**Question: Why is K = 4 for H₂O + D₂O = 2 HDO, and when does it stop being 4?**

I know that the symmetry number σ divides the classical rotational partition function. How does that give 4, and how does the answer scale with temperature and the masses?

---

**Answer**

**Where the 4 comes from**

Take a rigid nonlinear skeleton with $\sigma_0$ proper rotations. They permute the $W=n!/\prod_j n_j!$ placements of a given set of substituents on $n$ sites. Placements related by a rotation are the same isomer (mirror images count as two). If $\sigma_i$ rotations leave isomer $i$ unchanged, it comprises $\sigma_0/\sigma_i$ placements, so

$$\sum_i\frac1{\sigma_i}=\frac{W}{\sigma_0}.$$

For two X and two Y on a square, $\sigma_0=8$. The cis and trans isomers give $1/2+1/4=6/8$.

Dividing the partition function by σ adds $-R\ln\sigma$ to the molar entropy. Take one potential surface for all isotopologues. In classical statistics each atom's mass factor then appears on both sides and cancels. What remains is

$$K_{\rm cl}=\frac{(2/2)^2}{(1/2)(1/2)}=4,$$

with a symmetry contribution $R\ln4$ = 11.5 J/(mol K) to the reaction entropy.

**Scaling with the number of sites**

For $X_{2m}+Y_{2m}=2X_mY_m$, with all isomers pooled, $\sigma_0$ cancels and $K_{\rm cl}=\binom{2m}{m}^2$. Stirling's series gives, at large $m$,

$$\ln K_{\rm cl}=4m\ln2-\ln(\pi m)-\frac1{4m}+\dots$$

At the small end, $m=1$, these three terms give 3.97 instead of 4.

**Dimensional analysis of the quantum correction**

Keep translation and rotation classical and make the vibrations harmonic, with energy

$$V=\tfrac12f(\Delta r_1^2+\Delta r_2^2)+\tfrac12g(r_e\Delta\theta)^2.$$

The dimensionless groups are then

$$t=\frac{\hbar\sqrt{g/m_H}}{k_BT},\quad \frac fg,\quad \rho=\frac{m_D}{m_H},\quad \frac{m_O}{m_H},\quad\theta.$$

A mode with $u=\hbar\omega/k_BT$ contributes the quantum-to-classical ratio

$$F(u)=\frac{u/2}{\sinh(u/2)},\qquad \ln F=-\sum_{n\ge1}\ln\!\left(1+\frac{u^2}{4\pi^2n^2}\right).$$

**Hot limit, small $t$**

For $u<2\pi$, the sum expands to $\ln F=-u^2/24+u^4/(4\cdot6!)-\dots$

- $\sum\omega^2$ is linear in the inverse masses, so the $T^{-2}$ term cancels between the two sides.
- In $\sum\omega^4$, the one term containing both hydrogen-site masses is $2g^2/(m_1m_2)$, from the bend. Together with the squares $g^2/m_i^2$, which balance, it gives $-2g^2(1/m_H-1/m_D)^2$ for products minus reactants.

Hence

$$\ln\frac K4\simeq-\frac1{2\cdot6!}\left[\frac{\hbar^2g}{(k_BT)^2}\left(\frac1{m_H}-\frac1{m_D}\right)\right]^2=-\frac{t^4}{2\cdot6!}\left(1-\frac1\rho\right)^2.$$

The stretch constant, the angle and $m_O$ drop out at this order.

**Mass ratio**

The factor $(1-1/\rho)^2$ is $(\rho-1)^2[1-2(\rho-1)+\dots]$ near $\rho=1$ and $1-2/\rho+\dots$ for a heavy isotope. The leading forms meet at $\rho=2$. Deuterium, with $\rho$ = 1.998, sits next to that crossover.

**Heavy central atom**

To first order in $1/m_O$, the off-diagonal elements of the vibrational matrix do not contribute. The diagonal stretch elements $f(1/m_i+1/m_O)$ occur equally on both sides and cancel, leaving the bend:

$$K_b=4\,\frac{F(u_{HD})^2}{F(u_{HH})F(u_{DD})},$$

$$u_{ij}^2=\frac{\hbar^2g}{(k_BT)^2}\left[\frac1{m_i}+\frac1{m_j}+\frac{2(1-\cos\theta)}{m_O}\right].$$

Since $\ln F$ is convex in $u^2$ and $u_{HD}^2$ is the midpoint of the other two, $K_b<4$ at every finite temperature.

**Cold limit, large $t$**

Here $F\to ue^{-u/2}$, with rotation still treated as classical, and

$$K_b\simeq4\,\frac{u_{HD}^2}{u_{HH}u_{DD}}\,e^{-T_z/T},\qquad \frac{T_z}{T}=u_{HD}-\frac{u_{HH}+u_{DD}}2>0.$$

The leading correction to $\ln K_b$ is $-e^{-u_{DD}}$, from the softest bend.

**Crossover and numbers**

Use masses of 1.008, 2.014 and 15.995 amu, with assumed model parameters $f$ = 800 N/m, $g$ = 70 N/m and θ = 105°. Then $T_z$ = 23.5 K.

I place each bend's crossover at $u=2\pi$, where its hot series stops converging. That is 268 K for D₂O and 365 K for H₂O, so 300 K lies inside the crossover window.

The cold and hot forms of $K$ are compared with the result for all three modes as the temperature varies, with the masses above, $f$ = 800 N/m, $g$ = 70 N/m and θ = 105° held fixed. The cold form stays close to the three-mode curve at the low end but overshoots 4 on heating, while the hot form falls far too low at the low end and merges with that curve at high temperature. The vertical lines mark the two bend crossovers.

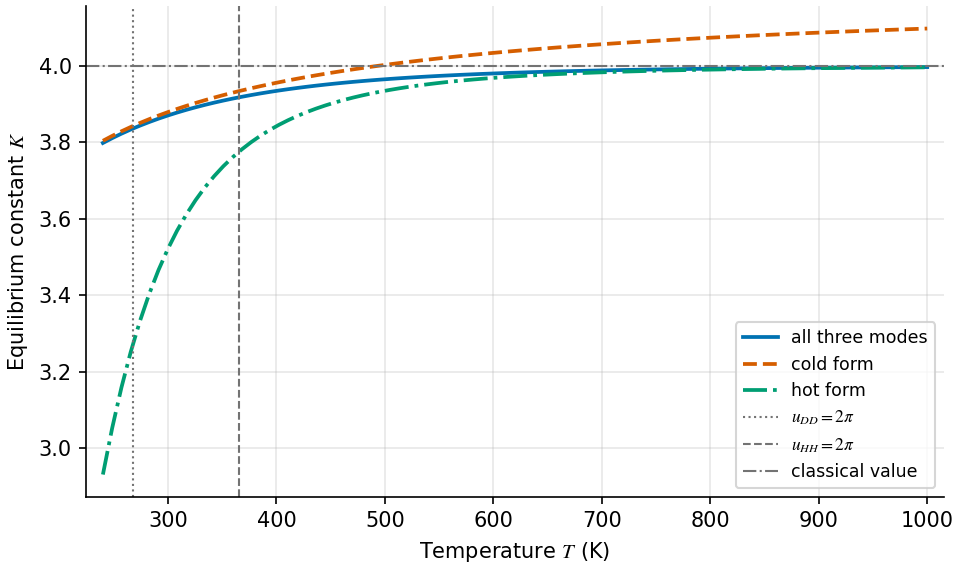

| T (K) | K, all three modes | K, bend formula | cold form | hot form |
|---|---|---|---|---|
| 150 | 3.58 | 3.59 | 3.59 | 0.521 |
| 300 | 3.87 | 3.87 | 3.88 | 3.52 |
| 1000 | 3.997 | 3.997 | 4.097 | 3.996 |

These are the model's values. The symmetry numbers set the 4, and the quantum correction pulls $K$ below it at all three temperatures.